# Drift of circular and spherical voids under an electric current

## Premises and notation

An insulating void lies in an unbounded metal of uniform, isotropic resistivity $\rho$ at a uniform temperature $T$. Velocities are measured relative to the crystal lattice, which is rigid and free of stress. Far from the void the current density is uniform, with magnitude $j_0$, and the electric field $\mathbf E_0$ has magnitude $\rho j_0$. At each instant the current is the steady current that belongs to the present position and shape of the void.

Atoms are taken to move by diffusion along the void surface alone, in a layer of thickness $\delta_s$ that is treated as a mathematical surface. The surface diffusivity $D_s$ and the surface energy $\gamma$ are uniform and isotropic, and each atom occupies a volume $\Omega$. With $k$ the Boltzmann constant, the surface mobility is defined as

$$M=\frac{D_s\delta_s}{kT}.$$

A surface atom feels the wind force $\mathbf f=Z^*e\mathbf E$. Here $\mathbf E$ is the local field in the metal, $e>0$ is the elementary charge, and $Z^*<0$ is the constant effective charge number of a surface atom. The remote wind force is the force that such an atom would feel in the undisturbed field:

$$\mathbf F=Z^*e\mathbf E_0,\qquad F=|Z^*|\,e\rho j_0 .$$

The $z$ axis points along $\mathbf F$, which is the direction of electron flow, from cathode to anode.

Two shapes of radius $R$ are considered, each centred at the origin at the instant of interest.

- **Cylinder.** The void runs through the whole thickness $h$ of a film, with its axis normal to the film and to $z$. The faces of the film are insulating and exchange no atoms with the void wall. The coordinates $r,\theta$ are polar coordinates in the plane of the film.
- **Sphere.** The coordinates $r,\theta$ are the spherical radius and polar angle.

In both cases $\theta$ is measured from the $+z$ direction, and the unit normal $\mathbf n$ points from the void into the metal. The curvature $\kappa$ is the sum of the principal curvatures, positive for a convex void. Thus $\kappa=m/R$, where the number of curved directions is $m=1$ for the cylinder and $m=2$ for the sphere.

## Problem 1. Surface flux and mass balance

Find the volume of metal $\mathbf q$ that flows along the surface per unit length and time. Relate it to the normal velocity $v_n$ of the surface, and show that the void keeps its volume.

**Solution.** A small displacement of the surface along $\mathbf n$ changes its area by $\kappa$ times the change in void volume. Adding one atom to the surface changes the void volume by $-\Omega$, so the chemical potential of a surface atom is

$$\mu=\mu_0-\gamma\Omega\kappa ,$$

where $\mu_0$ is the value for a flat surface. The total force along the surface is $\mathbf f_t-\nabla_s\mu$, with $\mathbf f_t$ the tangential part of the wind force and $\nabla_s$ the surface gradient.

In linear response the Einstein relation gives the atoms a mean velocity equal to $D_s/kT$ times this force. The layer holds $\delta_s/\Omega$ atoms per unit area, each carrying the volume $\Omega$. Hence

$$\mathbf q=M\left(\mathbf f_t+\gamma\Omega\,\nabla_s\kappa\right).\tag{1}$$

By the divergence theorem, a patch of surface loses metal at the rate $\int\nabla_s\cdot\mathbf q\,dA$. Where metal is lost, the surface advances into the metal, along $+\mathbf n$. Since the patch is arbitrary,

$$v_n=\nabla_s\cdot\mathbf q .\tag{2}$$

The void volume changes at the rate $\int v_n\,dA$, taken over the whole surface. This equals the outflow through the boundary of that surface. The sphere has no boundary, and no atoms cross the rims of the cylinder, so the volume is constant.

## Problem 2. How to recognise a rigid drift

Find the normal velocity of a round void that translates along $z$ with velocity $v$. What does capillarity contribute to the flux on such a void?

**Solution.** Let $\mathbf X(t)$ be the centre. A point $\mathbf x(t)$ that stays on the surface obeys $|\mathbf x-\mathbf X|^2=R^2$, with the vectors taken in the plane of the film for the cylinder. Differentiation gives $\mathbf n\cdot\dot{\mathbf x}=\mathbf n\cdot\dot{\mathbf X}$. With $\dot{\mathbf X}=v\,\mathbf e_z$ this is

$$v_n=v\cos\theta .\tag{3}$$

The motion of a surface is fixed by its normal velocity. A round void whose normal velocity has the form (3) at every instant therefore translates without changing shape, and the coefficient of $\cos\theta$ is its velocity.

On either shape $\kappa=m/R$ is uniform, so $\nabla_s\kappa=0$ and equation (1) becomes

$$\mathbf q=M\,\mathbf f_t .\tag{4}$$

The surface energy thus drops out of the motion of a round void.

## Problem 3. The wind force around the void

(a) Find the wind force on the surface of each void. (b) For the sphere, find how the disturbance of the force decays with distance.

**Solution.** (a) Define $U=Z^*e\phi$, where $\phi$ is the electric potential, so that $\mathbf f=-\nabla U$. Charge conservation and Ohm's law give Laplace's equation in the metal. No current enters the void, and the disturbance vanishes far away:

$$\nabla^2U=0,\qquad \left.\frac{\partial U}{\partial r}\right|_{r=R}=0,\qquad U+Fz\to0\quad(r\to\infty).$$

For the cylinder, a potential that is independent of the depth in the film also satisfies the insulating condition on the faces.

Put $U=-F\,g(r)\cos\theta$. In polar coordinates ($m=1$) and in spherical coordinates ($m=2$), Laplace's equation reduces to

$$g''+\frac{m}{r}\,g'-\frac{m}{r^2}\,g=0 .$$

A power $g=r^p$ solves this if $(p-1)(p+m)=0$. The remote condition then requires $g=r+B/r^m$, and $g'(R)=0$ fixes $B=R^{m+1}/m$. By the uniqueness theorem for the exterior Neumann problem, the solutions are

$$U_{\rm cyl}=-F\left(r+\frac{R^2}{r}\right)\cos\theta,\qquad U_{\rm sph}=-F\left(r+\frac{R^3}{2r^2}\right)\cos\theta .\tag{5}$$

On the surface the radial force vanishes, and the tangential force is

$$f_\theta=-\frac1R\frac{\partial U}{\partial\theta}=-\beta F\sin\theta,\qquad \beta=\frac{m+1}{m}.\tag{6}$$

The enhancement factor is $\beta=2$ for the cylinder and $\beta=3/2$ for the sphere. At $\theta=\pi/2$ the unit vector $\mathbf e_\theta$ equals $-\mathbf e_z$, so the force there is $\beta F$ along $+z$. Atoms are driven from the cathode side of the void, $\theta=\pi$, to the anode side, $\theta=0$.

(b) The gradient of the second term of $U_{\rm sph}$ gives

$$\mathbf f-\mathbf F=-\frac{FR^3}{2r^3}\left(2\cos\theta\,\mathbf e_r+\sin\theta\,\mathbf e_\theta\right).$$

Its magnitude obeys

$$\frac{|\mathbf f-\mathbf F|}{F}=\frac{R^3}{2r^3}\sqrt{1+3\cos^2\theta}\;\le\;\left(\frac Rr\right)^3 ,\tag{7}$$

with equality on the $z$ axis.

## Problem 4. Drift of the cylindrical void

Show that the cylindrical void translates, and find its velocity.

**Solution.** Equations (4) and (6) give $q_\theta=-2MF\sin\theta$. The element of arc length is $R\,d\theta$, so equation (2) reads

$$v_n=\frac1R\frac{\partial q_\theta}{\partial\theta}=-\frac{2MF}{R}\cos\theta .$$

This has the form (3), with

$$v_{\rm cyl}=-\frac{2MF}{R}.\tag{8}$$

At $\theta=0$ the normal velocity is negative: atoms arrive and fill the void. At $\theta=\pi$ it is positive: atoms leave and the void advances into the metal.

The metal is uniform and unbounded, so the displaced void poses the same problem about its new centre. Equation (8) therefore holds at all later times.

## Problem 5. Drift of the spherical void

Repeat the calculation for the sphere, and combine the two results in one formula.

**Solution.** The flux is now $q_\theta=-\tfrac32MF\sin\theta$. It crosses circles of latitude whose length is $2\pi R\sin\theta$, and the band between $\theta$ and $\theta+d\theta$ has area $2\pi R^2\sin\theta\,d\theta$. The net outflow per unit area is therefore

$$v_n=\frac{1}{R\sin\theta}\frac{\partial}{\partial\theta}\left(q_\theta\sin\theta\right)=-\frac{3MF}{2R}\,\frac{2\sin\theta\cos\theta}{\sin\theta}=-\frac{3MF}{R}\cos\theta .$$

This again has the form (3), and the argument for later times is unchanged. The sphere translates with

$$v_{\rm sph}=-\frac{3MF}{R}.\tag{9}$$

In vector form, equations (8) and (9) are

$$\boxed{\;\mathbf v=-(m+1)\,\frac{M}{R}\,\mathbf F\;}\qquad m=1\ \text{(cylinder)},\quad m=2\ \text{(sphere)}.$$

Both voids drift against the force on the atoms, toward the cathode. At equal $R$, $M$ and $F$, the sphere is faster by the factor $3/2$. The result holds for an initially round, insulating void in an unbounded, stress-free metal, with isotropic surface properties and transport by surface diffusion alone.

## Problem 6. A check by counting atoms

Taking the rigid translation as established, recover both speeds from the flow of atoms across the equator $\theta=\pi/2$. Identify the origin of the factor $1/R$.

**Solution.** Fix a plane in the lattice that coincides with $z=0$ at the instant considered. Let it cut the void in an area $S$ and the void surface in lines of total length $\ell$. By equations (4) and (6), metal crosses this plane in the $+z$ direction at the volume rate

$$Q=\ell\,\beta MF .$$

This metal reduces the void volume on the side $z>0$ at the rate $Q$. A void moving with velocity $v$ changes its volume on that side at the rate $vS$. Hence $vS=-Q$, or

$$v=-\frac{\ell}{S}\,\beta MF .$$

| Shape | $\ell$ | $S$ | $\beta$ | $Q$ | $v$ |
|---|---|---|---|---|---|
| Cylinder | $2h$ | $2Rh$ | $2$ | $4hMF$ | $-2MF/R$ |
| Sphere | $2\pi R$ | $\pi R^2$ | $3/2$ | $3\pi RMF$ | $-3MF/R$ |

Both velocities agree with Problems 4 and 5. The flux per unit length at the equator, $\beta MF$, is independent of the size of the void. The inverse radius comes from the ratio $\ell/S=m/R$ of the length that carries atoms to the area that has to be filled.

For the sphere, the number of atoms crossing the equator per unit time is

$$\dot N=\frac{Q}{\Omega}=\frac{3\pi RMF}{\Omega}.\tag{10}$$

A larger sphere thus transports more atoms per unit time, although it moves more slowly.

## Problem 7. Travel times and unequal voids

(a) Find the time a spherical void needs to travel a distance $L$. (b) Two spheres of radii $R_1<R_2$ lie on a line parallel to $z$, with the smaller one on the anode side. Treating each as isolated, find the time in which the distance between their centres falls from $L_0$ to $L_1$.

**Solution.** (a) The radius is constant, so the speed (9) is constant and

$$t=\frac{LR}{3MF}.\tag{11}$$

The time needed to move by one radius is $R^2/(3MF)$.

(b) Both voids move toward the cathode, and the smaller, faster one is behind. Their separation decreases at the rate $3MF(1/R_1-1/R_2)$, which gives

$$t_{12}=\frac{(L_0-L_1)\,R_1R_2}{3MF\,(R_2-R_1)}.\tag{12}$$

## Problem 8. A spherical void in a wide copper line

A spherical void of radius 10 nm lies inside a wide copper line, 200 nm from the nearest boundary. The line carries a current density of 10⁶ A/cm² at 600 K. Represent the line by an unbounded model metal with $D_s=D_0\exp(-E_a/kT)$ and the following assumed parameters. All results are those of this model.

| Assumed parameter | Value |
|---|---|
| Resistivity $\rho$ | 4 × 10⁻⁸ ohm m |
| Effective charge number $Z^*$ | −5 |
| Diffusion prefactor $D_0$ | 10⁻⁶ m²/s |
| Activation energy $E_a$ | 0.9 eV |
| Layer thickness $\delta_s$ | 0.25 nm |
| Atomic volume $\Omega$ | 0.012 nm³ |

(a) Find $F$ and $M$, and bound the disturbance of the force at the distance of the boundary.

(b) Find the drift velocity and the rate at which atoms cross the equator.

(c) A second sphere of radius 20 nm lies 2000 nm ahead, toward the cathode. How long does the separation take to fall to 1000 nm?

(d) How long does the first void, on its own, take to move by one radius, and by 5000 nm?

**Solution.** (a) The remote field is $\rho j_0=$ 400 V/m, so the remote wind force is $F=|Z^*|e\rho j_0=$ 3.20 × 10⁻¹⁶ N.

The thermal energy is $kT=$ 0.0517 eV, which gives $D_s=$ 2.76 × 10⁻¹⁴ m²/s. The mobility is then $M=D_s\delta_s/kT=$ 8.32 × 10⁻⁴ m³/(J s).

By equation (7), at a distance of 200 nm from its centre the void changes the force in the unbounded metal by at most the fraction 1.25 × 10⁻⁴ of $F$.

(b) Equation (9) gives the speed

$|v|=3MF/R=$ 0.0800 nm/s.

The motion is toward the cathode, opposite to the electron flow. By equation (10), it is sustained by 2090 atoms per second crossing the equator toward the anode.

(c) The second sphere drifts at 0.0400 nm/s. With each void treated as isolated, equation (12) gives $t_{12}=$ 2.50 × 10⁴ s.

The separation shrinks because the drift speed falls as $1/R$, as the plot of equations (8) and (9) shows for the model metal at 600 K and 10⁶ A/cm². On logarithmic axes both shapes give straight lines of slope $-1$, with the sphere faster than the cylinder by the factor $3/2$ at every radius. The marked radii $R_1=$ 10 nm and $R_2=$ 20 nm are those of the two spheres, whose speeds differ by the closing rate of 0.0400 nm/s.

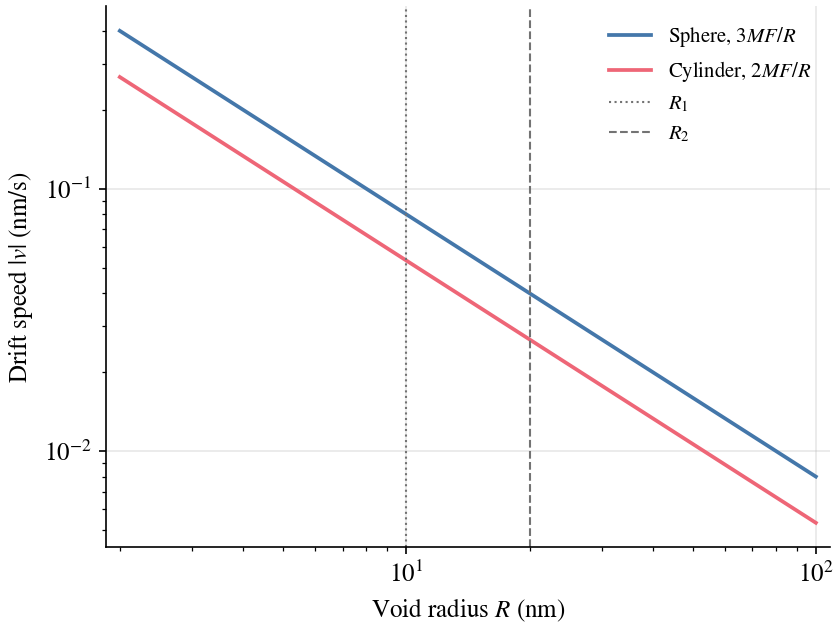

(d) By equation (11), the void of radius 10 nm moves by its own radius in 125 s. Drifting toward the cathode at 0.0800 nm/s with unchanged shape and volume, it covers 5000 nm of the model line in 6.25 × 10⁴ s.